CUBIC TRUNCATION ERROR OF A SINE BASIS AT A BAND OFFSET

Problem

A particle of constant mass m is confined between hard walls at x = 0 and x = L. Its potential energy steps by ΔV at an interior point x₀. The Hamiltonian is diagonalised in the lowest N sine functions of the box.

(a) Find how the sine coefficients of an eigenfunction decay.
(b) Express the error of its level through the discarded coefficients.
(c) Obtain the leading error for large N and its first correction.
(d) Treat the cases in which the leading term vanishes.
(e) Evaluate the error for a model silicon nanosheet with an abrupt doping-induced step.

Premises and conventions

P1. The Hamiltonian on 0 < x < L is H = T + V, with T = −(ħ²/2m) d²/dx² and a constant mass m > 0. Wave functions vanish at both walls.

P2. The potential energy is V(x) = U(x) + ΔV Θ(x − x₀), where Θ is the unit step and 0 < x₀ < L. The background U is real and has three continuous derivatives on the closed interval. The offset ΔV is an energy of either sign. V does not depend on N or on the wave function, and Vmax is the least upper bound of |V|. The position of the step is also written as an angle θ = πx₀/L, so that sin θ > 0.

P3. The scalar product is ⟨f|g⟩ = ∫ f g dx for real functions, and ‖f‖² = ⟨f|f⟩. Integrals without stated limits run from 0 to L. The levels of H are numbered upwards, E₁, E₂, …, and their eigenfunctions are real and normalised to 1. One level j is singled out. We write E for its energy, ψ for its eigenfunction, ψ₀ = ψ(x₀) and ψ₀′ = ψ′(x₀).

P4. The basis functions, their wave numbers and their kinetic energies are

φₙ(x) = √(2/L) sin(kₙx),  kₙ = nπ/L,  εₙ = ħ²kₙ²/(2m) = n²ε₁.

They form a complete orthonormal set, and Tφₙ = εₙφₙ. The truncated problem is the N × N matrix A with elements Aₙₗ = ⟨φₙ|H|φₗ⟩, the integrals being evaluated without quadrature error. Its eigenvalues are λ₁ ≤ λ₂ ≤ …, and the truncation error of the chosen level is δE = λⱼ − E, for N ≥ j.

P5. The limit is N → ∞ with j, m, L, x₀ and V fixed. The symbol O(N⁻ᵖ) denotes a quantity whose magnitude is at most a constant times N⁻ᵖ for all sufficiently large N. The constant may depend on the fixed data. The symbol Σ′ denotes a sum over the discarded indices n = N + 1, N + 2, ….

Under P1 and P2 the eigenvalue equation is a regular Sturm–Liouville problem, so its spectrum is discrete. Two eigenfunctions of the same energy have a constant Wronskian, which is zero at x = 0, and they are therefore proportional. Each level is thus nondegenerate and lies at a finite distance from its neighbours.

Solution to (a)

Step 1. The jump in the second derivative

The Schrödinger equation reads

ψ″ = (2m/ħ²)(V − E)ψ.  (1)

Its right side is bounded, so ψ′ and ψ are continuous throughout the box, including at x₀. On each side of x₀ the potential has three continuous derivatives. Repeated differentiation of (1) then shows that ψ has five continuous derivatives on each side, with finite one-sided limits.

Write [f] = f(x₀+) − f(x₀−) for the jump of a function at the step. In (1) the factor ψ is continuous and V jumps by ΔV. In the derivative of (1),

ψ‴ = (2m/ħ²)(U′ψ + (V − E)ψ′),

the functions U′, ψ and ψ′ are continuous and V again jumps by ΔV. Hence

J ≡ [ψ″] = (2m/ħ²) ΔV ψ₀,  K ≡ [ψ‴] = (2m/ħ²) ΔV ψ₀′.  (2)

At the walls ψ vanishes, so (1) also gives ψ″(0) = ψ″(L) = 0.

Step 2. The sine coefficients

Expand ψ = Σ cₙφₙ, with cₙ = √(2/L) Iₙ and Iₙ = ∫ ψ sin kx dx. Here k stands for kₙ, so that sin kx vanishes at both walls and kx₀ = nθ.

Let g be smooth and let f be continuously differentiable on each side of x₀. Integrating by parts on the two sides separately and adding gives

∫ f g′ dx = f(L)g(L) − f(0)g(0) − [f] g(x₀) − ∫ f′g dx,  (3)

where f′ is the ordinary derivative on each side. We apply (3) five times.

First take f = ψ and g = −(cos kx)/k. The wall terms vanish because ψ does, and ψ has no jump:

Iₙ = (1/k) ∫ ψ′ cos kx dx.

Second, take f = ψ′ and g = (sin kx)/k. The wall terms vanish because the sine does, and ψ′ has no jump:

Iₙ = −(1/k²) ∫ ψ″ sin kx dx.

Third, take f = ψ″ and g = −(cos kx)/k. The wall terms vanish by Step 1, but the jump J contributes:

∫ ψ″ sin kx dx = (J/k) cos nθ + (1/k) ∫ ψ‴ cos kx dx.

Fourth, take f = ψ‴ and g = (sin kx)/k. The wall terms vanish with the sine, and the jump K contributes:

∫ ψ‴ cos kx dx = −(K/k) sin nθ − (1/k) ∫ ψ⁗ sin kx dx.

Fifth, take f = ψ⁗ and g = −(cos kx)/k. Every term on the right of (3) is then a bounded quantity divided by k, so the last integral is O(1/n). Substituting each line into the one before it gives

cₙ = √(2/L) ( −J cos(nθ)/kₙ³ + K sin(nθ)/kₙ⁴ ) + O(n⁻⁵).  (4)

The coefficients thus fall as n⁻³, with an amplitude set by the jump of ψ″ and a modulation cos nθ set by the position of the step. The walls contribute nothing at this order.

Solution to (b)

Step 3. The truncated eigenfunction as a trial function

Let P be the orthogonal projector onto the first N basis functions. Split ψ into a retained part p = Pψ and a discarded part q = ψ − p = Σ′ cₙφₙ. By Parseval's theorem and (4),

‖q‖² = Σ′ cₙ² = O(N⁻⁵),  ‖p‖² = 1 − ‖q‖².  (5)

The order follows because Σ′ n⁻⁶ is less than the integral of t⁻⁶ from N to infinity, which is 1/(5N⁵).

Both p and q vanish at the walls and have a continuous first and a bounded second derivative. H is therefore symmetric between any two of ψ, p and q. The equation (H − E)ψ = 0 gives

(H − E)p = −(H − E)q  and  ⟨ψ|H − E|q⟩ = 0.

Take the scalar product of the first relation with p, and then put p = ψ − q on the right:

B ≡ ⟨p|H − E|p⟩ = −⟨ψ − q|H − E|q⟩ = ⟨q|H − E|q⟩.  (6)

The energy excess B of the retained part is thus a quadratic form in the discarded part. The kinetic operator is diagonal in the sine basis, so ⟨q|T|q⟩ = Σ′ εₙcₙ². The remaining part obeys |⟨q|V − E|q⟩| ≤ (Vmax + |E|)‖q‖². Therefore

B = Σ′ εₙcₙ² + O(‖q‖²).  (7)

Next consider how nearly p solves the truncated problem. On the retained space A acts as PH, so the residual is

r = (A − E)p = P(H − E)p = −P(H − E)q.

The function (T − E)q has no component along the first N sines, and P annihilates it. A projector does not increase a norm, so

r = −PVq,  ‖r‖ ≤ Vmax ‖q‖.  (8)

Step 4. From the trial function to the matrix eigenvalue

The error δE refers to an eigenvalue of A, whereas B refers to the trial function p. To connect them, expand p = Σ aᵢuᵢ in orthonormal eigenvectors uᵢ of A, and put dᵢ = λᵢ − E. Equations (5), (6) and (8) become

Σ aᵢ² = 1 − ‖q‖²,  Σ aᵢ²dᵢ = B,  Σ aᵢ²dᵢ² = ‖r‖² ≤ Vmax² ‖q‖²,  (9)

with i running from 1 to N. The first and third relations show that the smallest of the dᵢ² is at most Vmax²‖q‖²/(1 − ‖q‖²), which tends to zero. Some eigenvalue of A therefore approaches E.

To identify its index we use the min–max theorem: the eigenvalues of a self-adjoint operator that is bounded below, restricted to a finite-dimensional subspace of its domain, are upper bounds to its levels of the same index. Here this means λᵢ ≥ Eᵢ for each i ≤ N, and in particular δE ≥ 0.

Now proceed by induction on the level, since Steps 1 to 3 apply to each level. Suppose that λᵢ → Eᵢ for all i < j, which is an empty assumption when j = 1. Those eigenvalues stay a finite distance below E. The eigenvalues with i > j satisfy λᵢ ≥ Eⱼ₊₁ and stay a finite distance above E. The eigenvalue that approaches E must then be λⱼ, which completes the induction.

Let γ be half the distance from E to the nearest other level of H. For sufficiently large N we have |dᵢ| ≥ γ for all i ≠ j. For these indices |dᵢ| ≤ dᵢ²/γ and 1 ≤ dᵢ²/γ², and the third relation in (9) gives

|Σ (i ≠ j) aᵢ²dᵢ| ≤ ‖r‖²/γ,  Σ (i ≠ j) aᵢ² ≤ ‖r‖²/γ².

Both bounds are O(‖q‖²). Since dⱼ = δE, the first two relations in (9) reduce to

aⱼ² = 1 + O(‖q‖²),  aⱼ² δE = B + O(‖q‖²).

Divide the second by the first and insert (7). The sum Σ′ εₙcₙ² is bounded, because its terms are O(n⁻⁴), and so

δE = Σ′ εₙcₙ² + O(‖q‖²).  (10)

The error of the level equals the kinetic energy carried by the discarded sine components, up to a remainder that is O(N⁻⁵) by (5).

Solution to (c)

Step 5. The terms of the sum

Square (4) and multiply by εₙ = ħ²kₙ²/(2m). With 2 sin nθ cos nθ = sin 2nθ the result is

εₙcₙ² = (ħ²/(mL)) ( J² cos²(nθ)/kₙ⁴ − JK sin(2nθ)/kₙ⁵ ) + O(n⁻⁶).  (11)

The last term contributes O(N⁻⁵) to (10). The other two require sums with oscillating factors.

Step 6. A bound on oscillating sums

For any phase α,

2 sin θ cos(2nθ + α) = sin((2n + 1)θ + α) − sin((2n − 1)θ + α).

Let Sₙ be the sum of cos(2lθ + α) over l = N + 1, …, n. By this identity the sum telescopes to a difference of two sines divided by 2 sin θ, so |Sₙ| ≤ 1/sin θ.

Let fₙ be positive and decrease to zero. Summation by parts gives

Σ′ fₙ cos(2nθ + α) = Σ′ (fₙ − fₙ₊₁) Sₙ.

The differences fₙ − fₙ₊₁ are non-negative and add up to the first term of the sequence, written f(N + 1). Hence

|Σ′ fₙ cos(2nθ + α)| ≤ f(N + 1)/sin θ.  (12)

With fₙ = n⁻⁵ and α = −π/2, this shows that the JK term of (11) contributes O(N⁻⁵) to (10). What remains to be summed is the J² term.

Step 7. The sum of cos²(nθ)/n⁴

Write cos² nθ = 1/2 + (cos 2nθ)/2. For the constant part the Euler–Maclaurin formula, applied to the smooth decreasing function t⁻⁴, gives the integral from N to infinity minus half the value at N:

Σ′ 1/n⁴ = 1/(3N³) − 1/(2N⁴) + O(N⁻⁵).  (13)

For the oscillating part put fₙ = n⁻⁴, use the identity of Step 6 with α = 0, and shift the index in its second term:

2 sin θ Σ′ fₙ cos 2nθ = −f(N + 1) sin((2N + 1)θ) + Σ′ (fₙ − fₙ₊₁) sin((2n + 1)θ).

The differences fₙ − fₙ₊₁ are positive and O(n⁻⁵), and they decrease because t⁻⁴ is convex. The bound (12), with α = θ − π/2, makes the last sum O(N⁻⁵). Also f(N + 1) = N⁻⁴ + O(N⁻⁵). Therefore

Σ′ cos(2nθ)/n⁴ = −s(N)/(2N⁴) + O(N⁻⁵),  s(N) ≡ sin((2N + 1)θ)/sin θ.  (14)

Half the sum of (13) and (14) is

Σ′ cos²(nθ)/n⁴ = (1/(6N³)) ( 1 − 3(1 + s(N))/(2N) ) + O(N⁻⁵).  (15)

Step 8. The result

Insert (11) into (10) and use kₙ = nπ/L:

δE = (ħ²J²L³/(π⁴m)) Σ′ cos²(nθ)/n⁴ + O(N⁻⁵).

With (15) this becomes

δE = (C/N³) ( 1 − 3(1 + s(N))/(2N) ) + O(N⁻⁵),  (16)

where C = ħ²J²L³/(6π⁴m). By (2), J² = 4m²ΔV²|ψ(x₀)|²/ħ⁴. Under P1 to P5 the answer is therefore

δE = C/N³ + O(N⁻⁴),  C = 2m ΔV² |ψ(x₀)|² L³/(3π⁴ħ²).  (17)

When ΔV and ψ(x₀) are both nonzero, C is positive: the truncated basis overestimates the level, for either sign of the step, and the error falls as the inverse cube of N. The exponent arises as follows. The jump in ψ″ makes cₙ² of order n⁻⁶, the kinetic energy supplies a factor n², and the sum over the discarded indices turns n⁻⁴ into N⁻³.

In terms of the lowest kinetic energy of the box,

C = ΔV² L|ψ(x₀)|²/(3π²ε₁).

The product L|ψ(x₀)|² is a pure number, so C is an energy.

Three consequences follow for C > 0.

First, N³δE tends to C. Doubling N divides the error by a factor that tends to 8, and the leading term equals a prescribed tolerance τ at N = (C/τ)^(1/3).

Second, the relative correction displayed in (16) oscillates with N through s(N), and its magnitude is at most 3(1 + 1/sin θ)/(2N). It is small when N sin θ ≫ 1, that is, when the distance from the step to the nearer wall is large compared with L/N. For a step at the centre, s(N) = (−1)ᴺ, and the bracket in (16) is 1 − 3/N for even N and 1 for odd N.

Third, subtracting (17) for two fixed levels i and j shows that their spacing Eᵢ − Eⱼ is in error by (Cᵢ − Cⱼ)/N³ + O(N⁻⁴). Its leading error is proportional to the difference of their probability densities at the step.

Solution to (d)

Step 9. A node at the step

Let ΔV ≠ 0 and ψ₀ = 0. Then J = 0, and ψ″ is continuous. The slope ψ₀′ is nonzero, because a solution of (1) whose value and slope vanish at the same point is identically zero. Hence K ≠ 0, and (4) begins with its n⁻⁴ term.

It follows that ‖q‖² = O(N⁻⁷). Equation (10) was derived with its remainder expressed through ‖q‖², so it still applies, now with

εₙcₙ² = (ħ²K²/(mL)) sin²(nθ)/kₙ⁶ + O(n⁻⁷).

Write sin² nθ = 1/2 − (cos 2nθ)/2. Comparison with the integral for the constant part, and the bound (12) for the oscillating part, give Σ′ sin²(nθ)/n⁶ = 1/(10N⁵) + O(N⁻⁶). Inserting K from (2),

δE = 2m ΔV² |ψ′(x₀)|² L⁵/(5π⁶ħ²N⁵) + O(N⁻⁶).  (18)

Step 10. No step

If ΔV = 0, both J and K vanish. Then (4) gives cₙ = O(n⁻⁵), so that ‖q‖² = O(N⁻⁹) and εₙcₙ² = O(n⁻⁸). Equation (10) yields δE = O(N⁻⁷). Together with Steps 8 and 9 this proves that the N⁻³ term is present if and only if ψ″ jumps.

Solution to (e)

Step 11. The model and its lowest level

Take a model silicon nanosheet of thickness L = 6 nm, with x running across the sheet and hard walls at its two faces. The confinement mass is assumed to be m = 0.9 mₑ, where mₑ is the free-electron mass. A change of doping at x₀ = 2 nm is represented by an abrupt rise of the conduction-band edge, of assumed height ΔV = 0.1 eV. The band edge is assumed flat on either side, so U = 0. All numbers below belong to this model. The data give

θ = π/3,  ε₁ = 11.61 meV,  ΔV/ε₁ = 8.616.

For a level with 0 < E < ΔV define

κ = √(2mE)/ħ,  η = √(2m(ΔV − E))/ħ,  w = L − x₀.

The solution of (1) that vanishes at both walls and is continuous at the step is

ψ = ψ₀ sin(κx)/sin(κx₀)  for x ≤ x₀,
ψ = ψ₀ sinh(η(L − x))/sinh(ηw)  for x ≥ x₀.

Continuity of ψ′ requires

κ cot(κx₀) + η coth(ηw) = 0.  (19)

Integrating ψ² over the two regions and setting the total equal to 1 gives

1/ψ₀² = ( x₀/2 − sin(2κx₀)/(4κ) )/sin²(κx₀) + ( sinh(2ηw)/(4η) − w/2 )/sinh²(ηw).  (20)

Equation (19) has a root at κx₀ = 2.298, which lies between π/2 and π. The corresponding ψ has no interior node, so by Sturm's oscillation theorem it is the ground state, j = 1. Equations (19), (20) and (17) give

E = 55.871 meV,  |ψ(x₀)|² = 0.3752 nm⁻¹,  C = 65.50 meV.

Step 12. The coefficients of this state

In this model ψ″ = −κ²ψ on the left and ψ″ = η²ψ on the right. Put k = kₙ and G = kψ₀ cos nθ − ψ₀′ sin nθ. Two integrations by parts in each region show that the integral of ψ sin kx is G/(κ² − k²) over the left region and G/(η² + k²) over the right one, for k ≠ κ. Adding them and using κ² + η² = 2mΔV/ħ² gives

cₙ = −√(2/L) (2mΔV/ħ²) G/((k² − κ²)(k² + η²)).  (21)

For large k the denominator is k⁴ times 1 + O(k⁻²), and the two terms of G reproduce the J and K terms of (4).

Step 13. Comparison with the diagonalised matrix

The product 2 sin(kₙx) sin(kₗx) equals cos((kₙ − kₗ)x) − cos((kₙ + kₗ)x). Integrating it from x₀ to L gives the matrix elements

Aₙₙ = n²ε₁ + ΔV ( 1 − θ/π + sin(2nθ)/(2nπ) ),
Aₙₗ = (ΔV/π) ( sin((n + l)θ)/(n + l) − sin((n − l)θ)/(n − l) )  for n ≠ l.  (22)

The error δE is the lowest eigenvalue of (22) minus the energy found from (19). For θ = π/3, s(N) is 1, 0 or −1 when N leaves the remainder 0, 1 or 2 on division by 3. In the table all energies are in meV.

N | s(N) | δE from the matrix | C/N³ | equation (16) | N³δE/C
12 | 1 | 0.03149 | 0.03791 | 0.02843 | 0.831
24 | 1 | 0.004243 | 0.004738 | 0.004146 | 0.895
48 | 1 | 5.583 × 10⁻⁴ | 5.923 × 10⁻⁴ | 5.553 × 10⁻⁴ | 0.943
49 | 0 | 5.387 × 10⁻⁴ | 5.568 × 10⁻⁴ | 5.397 × 10⁻⁴ | 0.967
50 | −1 | 5.251 × 10⁻⁴ | 5.240 × 10⁻⁴ | 5.240 × 10⁻⁴ | 1.002

Each error is positive, as Step 4 requires. Along the first three rows, which share s(N) = 1, the ratio in the last column rises towards 1. Doubling N from 24 to 48 divides the error by 7.60, against the limiting factor 8. In the last three rows (16) agrees with the matrix result to within 1%. In the last row the correction in (16) vanishes, and the cubic law (17) by itself has that accuracy.

The basis size N is varied in the figure, which shows N³δE/C for the lowest level of the nanosheet at fixed θ = π/3 and ΔV/ε₁ = 8.616. Equation (16) gives one branch for each value of s(N), drawn as a continuous curve although it applies only to every third integer N; the branch s = −1 coincides with the cubic law (17), and the other two approach it from below. The points are the matrix results of the table and one more at N = 19, and they lie closer to their branches at the larger N.

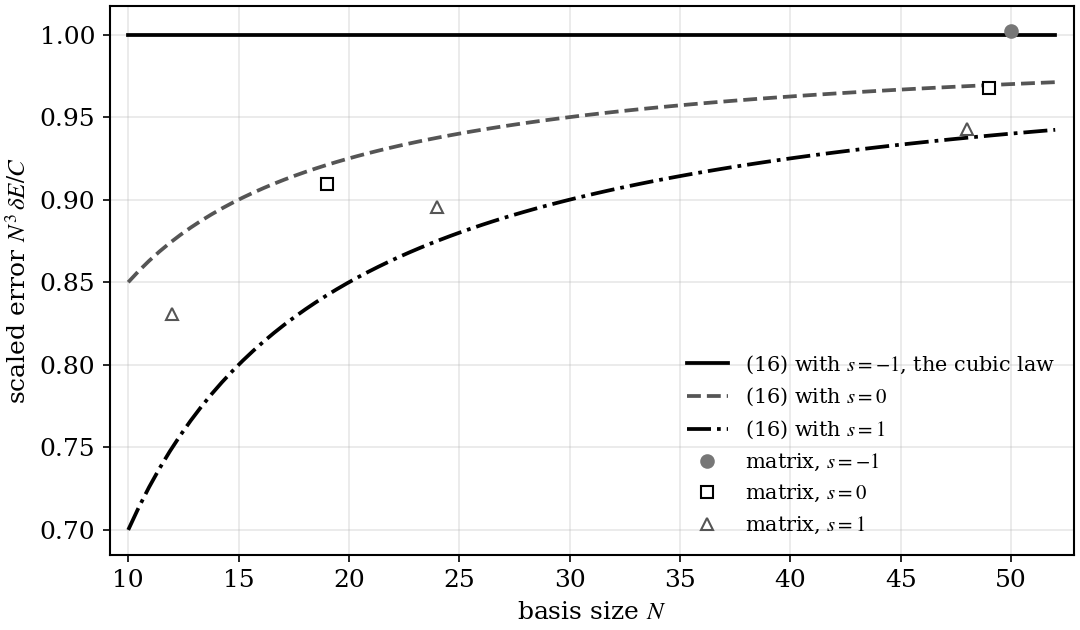

For N = 48, summing εₙcₙ² with the coefficients (21) from n = 49 to n = 500 gives 5.578 × 10⁻⁴ meV. This is within 1% of the matrix result 5.583 × 10⁻⁴ meV, in agreement with (10).

For a tolerance τ = 0.01 meV, the cubic law gives (C/τ)^(1/3) = 18.7, which rounds up to N = 19. Diagonalising (22) at this size places the lowest level of the model nanosheet 0.00868 meV above E, within the tolerance.